Thermal turning point of exothermic resist ashing

1. Premises and heat balance

An organic film on a wafer is oxidised to volatile products by neutral species from a plasma. The reaction heats the wafer, and the removal rate rises with the wafer temperature. We derive the condition under which cooling can balance this feedback, from five premises.

(i) Film and wafer share one temperature T, uniform over the area. Their heat capacity per unit area, C, is constant.

(ii) The film thickness L falls at the Arrhenius rate

R(T) = R₀ exp(−E/(kB T)),   (1)

where E > 0 is the activation energy per reaction event and kB is Boltzmann's constant. The supply of reactive species is fixed, so that R₀ depends neither on temperature nor on time.

(iii) The removal of a unit volume of film deposits a constant heat q > 0 in the wafer. The heat released per unit area and time is then qR(T).

(iv) The wafer loses heat at the rate h(T − Tc) per unit area, with a constant heat transfer coefficient h and a constant cooling temperature Tc. A constant additional heat flux Φ into a wafer on a holder at temperature T₀ is included by setting Tc = T₀ + Φ/h.

(v) Ashing starts at time t = 0 with T = Tc and L = L₀, and it stops when L reaches zero. Sections 2 to 6 concern the time during which film is present; Section 7 takes up the finite thickness.

Conservation of energy per unit area gives

C dT/dt = qR(T) − h(T − Tc),   dL/dt = −R(T).   (2)

A steady state is a temperature at which the right side of the first equation vanishes:

qR(T) = h(T − Tc).   (3)

Since R is positive, every steady state lies above Tc.

2. Scaled form

Differentiation of (1) gives

R′(T) = R(T) E/(kB T²).   (4)

The logarithmic slope of the rate at Tc is therefore 1/Θ, with the temperature scale Θ = kB Tc²/E. We define

ε = kB Tc/E,   θ = (T − Tc)/Θ,   τ = ht/C,

ψ = qR(Tc)/(hΘ) = qR(Tc)E/(h kB Tc²).   (5)

The number ψ compares the reaction heat at Tc with the heat removed at an excess temperature Θ. Because Θ = εTc, the temperature is T = Tc(1 + εθ), and

E/(kB Tc) − E/(kB T) = (1/ε)[1 − 1/(1 + εθ)] = θ/(1 + εθ).

The ratio of rates is thus

R(T)/R(Tc) = g(θ) = exp[θ/(1 + εθ)].   (6)

Dividing the heat balance in (2) by hΘ yields

dθ/dτ = f(θ) = ψg(θ) − θ = g(θ)[ψ − Ψ(θ)],   (7)

where

Ψ(θ) = θ exp[−θ/(1 + εθ)].   (8)

Since g is positive, the steady states are the solutions of Ψ(θ) = ψ. At fixed ε, the number of steady states is found by counting the intersections of the curve Ψ(θ) with a horizontal line of height ψ.

3. The turning point

The function Ψ starts from Ψ(0) = 0. It grows without bound as θ → ∞, because θ/(1 + εθ) stays below 1/ε. Its slope is

Ψ′(θ) = [(1 + εθ)² − θ]/[g(θ)(1 + εθ)²].   (9)

The denominator is positive. The numerator is the quadratic ε²θ² − (1 − 2ε)θ + 1, whose discriminant is (1 − 2ε)² − 4ε² = 1 − 4ε.

For ε ≥ 1/4 the numerator does not change sign. Then Ψ increases strictly, there is one steady state for each ψ, and its temperature varies continuously with ψ. A turning point therefore requires

E > 4kB Tc,   (10)

which we assume from here on. The numerator then has two positive zeros, which satisfy

θ = (1 + εθ)².   (11)

The left side is (T − Tc)E/(kB Tc²) and the right side is T²/Tc². Multiplying both by kB Tc²/E gives

T − Tc = kB T²/E.   (12)

Equation (12) is the condition that the heating curve qR(T) touch the cooling line h(T − Tc). Indeed, tangency means that qR′(T) = h holds together with (3). Dividing (3) by this relation gives R/R′ = T − Tc, which is (12) by virtue of (4).

Equation (12) is a quadratic in T. With s = √(1 − 4ε), its roots are

T* = (1 − s)E/(2kB) = 2Tc/(1 + s),   T₊ = (1 + s)E/(2kB).   (13)

The second form of T* follows from (1 − s)(1 + s) = 4ε. Let θ* and θ₊ be the corresponding scaled temperatures. By (9), Ψ rises from zero to a local maximum at θ*, falls to a local minimum at θ₊, and rises again. We call these three parts the cool, middle and hot branches. The cool branch ends at the smaller root T*, and the hot branch lies above T₊, which exceeds E/(2kB).

To find the height of the maximum, put

u = T*/Tc = 2/(1 + s).   (14)

Then 1 + εθ* = u, and (11) gives θ* = u². Hence

u = 1 + εu²,   θ*/(1 + εθ*) = u.   (15)

Inserting these relations in (8) and (6) gives the critical value of ψ and the state at the turning point:

ψc = u² exp(−u),   T* − Tc = u²Θ,   R(T*) = R(Tc) exp(u).   (16)

For Ψ(θ₊) < ψ < ψc there are three steady states, one on each branch. As ψ rises to ψc, the cool and middle states approach each other and merge at T*. For ψ > ψc both have disappeared, since Ψ ≤ ψc on the whole interval from 0 to θ₊, and the one remaining steady state is on the hot branch. By (5), a cool steady state exists when h exceeds

hc = qR(Tc)/(ψc Θ).   (17)

4. Stability

A small departure η from a steady state obeys dη/dτ = f′(θ)η to first order. From (6), g′ = g/(1 + εθ)², and in a steady state ψg = θ. Therefore

f′(θ) = θ/(1 + εθ)² − 1 = −g(θ)Ψ′(θ),   (18)

where the last form uses (9). The cool and hot branches, on which Ψ′ > 0, are stable, and the middle branch is unstable. On the cool branch a departure decays with the time constant

tr = (C/h)/[1 − θ/(1 + εθ)²].   (19)

At the start f(0) = ψ > 0. The temperature rises as long as f is positive, and by the uniqueness of solutions of (7) it cannot cross a zero of f. It thus climbs monotonically towards the lowest steady state. For ψ < ψc this is the cool state, and the wafer stays below T*. For ψ > ψc the wafer heats through T* towards the hot branch for as long as film remains. This is what we mean by thermal runaway.

5. The limit kB Tc ≪ E

As ε → 0 at fixed θ, equation (8) becomes Ψ = θ exp(−θ), which has its maximum 1/e at θ = 1; here e is the base of natural logarithms. The turning point is then given by

qR(Tc)E/(h kB Tc²) = 1/e,   T* − Tc = kB Tc²/E,   R(T*) = eR(Tc).   (20)

The corrections follow from (15). Iterating u = 1 + εu² from u = 1 gives u = 1 + ε + 2ε² + O(ε³). With v = u − 1,

ln ψc = 2 ln(1 + v) − 1 − v = −1 + v − v² + O(v³) = −1 + ε + ε² + O(ε³).

Exponentiation gives

ψc = (1/e)[1 + ε + (3/2)ε² + O(ε³)].   (21)

The sign of the correction is the same over the whole range (10). As ε goes from 0 to 1/4, u increases from 1 to 2 by (14). The derivative of u² exp(−u) is u(2 − u) exp(−u), which is positive between these values. Hence

1/e < ψc < 4/e²,   (22)

and ψ ≤ 1/e is a sufficient condition for a cool steady state whenever (10) holds.

6. Approach to the turning point

Put ψ = ψc(1 + δ) and θ = θ* + x, with δ and x small. From (16), ψc g(θ*) = u² and ψc g′(θ*) = 1. The second derivative of g is

g″ = g[1/(1 + εθ)⁴ − 2ε/(1 + εθ)³],

so that ψc g″(θ*) = (1 − 2εu)/u². By (13), 2εu = 1 − s, and this coefficient equals s/u². In the Taylor expansion of (7) the terms u² and x cancel against −θ, leaving

dx/dτ = u²δ + s x²/(2u²) + O(δx, x³).   (23)

For x of order √|δ|, the two terms shown are of order |δ| and the remainder is of order |δ|^(3/2). The following results are the leading terms as δ → 0 at fixed ε.

For δ < 0, the cool steady state and its time constant are

x = −u²√(2|δ|/s),   tr = (C/h)/√(2s|δ|).   (24)

The second result follows because the slope of the right side of (23) is sx/u² = −√(2s|δ|). The temperature approaches T* with a square-root dependence on the distance from the threshold, and the relaxation time diverges.

For δ > 0, the time to cross a small fixed interval around θ* is the integral of dx divided by the right side of (23). The integrand is a peak of width proportional to √δ, so at leading order the limits can be moved to ±∞. The integral of 1/(A + Bx²) over the real line is π/√(AB) for positive A and B. With A = u²δ and B = s/(2u²), the passage time is

tp = π(C/h)√(2/(sδ)).   (25)

The integrand is even in x, so half of this time is spent below T*.

7. A film of finite thickness

Let ℓ = L₀ − L be the thickness removed. Integrating (2) from the start gives

C(T − Tc) = qℓ − h ∫₀ᵗ (T − Tc) dt′.

The integral is not negative and ℓ ≤ L₀, so

T − Tc ≤ qL₀/C.   (26)

The heat stored in the film thus limits the temperature even when ψ > ψc.

In that case θ increases monotonically through θ* and can serve as the variable of integration. By (5) and (6), dℓ/dτ = (C/h)R = (CΘ/q)ψg. Combining this with (7), the time t* and the thickness ℓ* needed to reach T* are

t* = (C/h) ∫ dθ/{g(θ)[ψ − Ψ(θ)]},

ℓ* = (CΘ/q) ∫ ψ dθ/[ψ − Ψ(θ)],   (27)

with both integrals taken from 0 to θ*. The wafer passes T* before the film clears if and only if ψ > ψc and L₀ > ℓ*.

As δ → 0 from above, the time t* tends to tp/2 in ratio, and it is spent at the rate R(T*) = h(T* − Tc)/q. The product of the two gives the leading term

ℓ* = π C(T* − Tc)/[q√(2sδ)].   (28)

This diverges at the threshold. For any finite film there is consequently a range of ψ just above ψc in which no cool steady state exists and yet the film clears before T* is reached.

8. Numerical illustration

Consider a model of a spin-on carbon film in an O₂–N₂ downstream plasma that obeys premises (i) to (v), with Tc = 450 K. We assume an activation energy E = 0.6 eV, a rate R(Tc) = 5 nm/s, a deposited heat q = 40 kJ/cm³, a thickness L₀ = 1000 nm and a thin substrate with C = 200 J/(m² K). The results are those of this model.

The scales are ε = 0.0646 and Θ = 29.1 K, and the reaction heat at Tc is qR(Tc) = 200 W/m². Condition (10) is satisfied. Equations (14) and (16) give u = 1.075 and ψc = 0.394. The cool branch ends at T* = 483.6 K, which is 33.6 K above Tc, where the rate is 14.6 nm/s.

By (17), the critical heat transfer coefficient is hc = 17.4 W/(m² K). The limiting criterion (20) gives 18.7 W/(m² K), which is higher by 7.2 percent, in the direction required by (22).

With an assumed h = 25 W/(m² K), we have ψ = 0.275, below ψc. The cool solution of Ψ(θ) = ψ is θ = 0.410, corresponding to T = 461.9 K and a rate of 7.46 nm/s. Its relaxation time (19) is 13.1 s. The wafer approaches this state from below, so clearing the film takes at least L₀/R = 134 s.

With the cooling weakened to an assumed h = 15 W/(m² K), we have ψ = 0.458, above ψc, and the cool steady state has disappeared. By (27), the wafer reaches T* after t* = 66.4 s, when ℓ* = 654 nm has been removed. This is less than L₀, so the wafer passes the turning point and continues to heat until the film clears. The bound (26) keeps it below 650 K, short of the hot branch. Since ℓ* is proportional to C, the same film under the same cooling clears before reaching T* if the heat capacity of the substrate exceeds 306 J/(m² K).

The balance (3) is drawn for this film as the heating curve qR(T) and three cooling lines h(T − Tc), all with Tc = 450 K. For h = 25 W/(m² K) the line cuts the curve at the stable cool state, 461.9 K, and again at the unstable middle state; at hc = 17.4 W/(m² K) the two merge in a point of tangency at T* = 483.6 K. For h = 15 W/(m² K) heating exceeds cooling over the whole range shown, so the temperature rises as long as film remains.

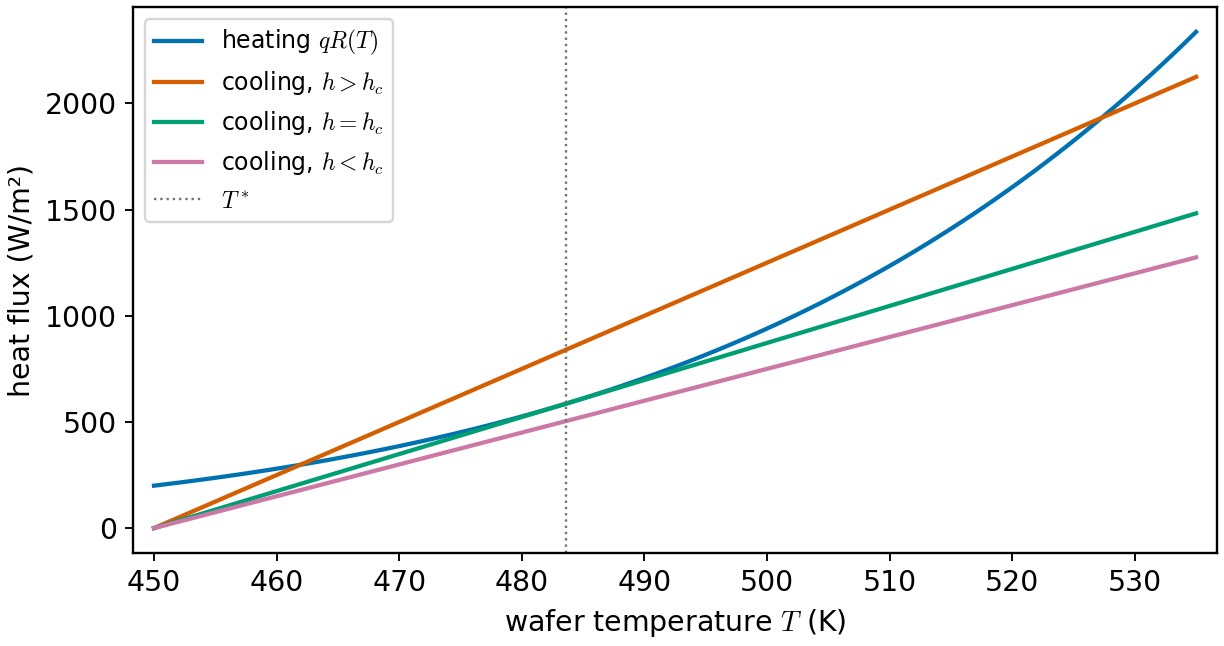

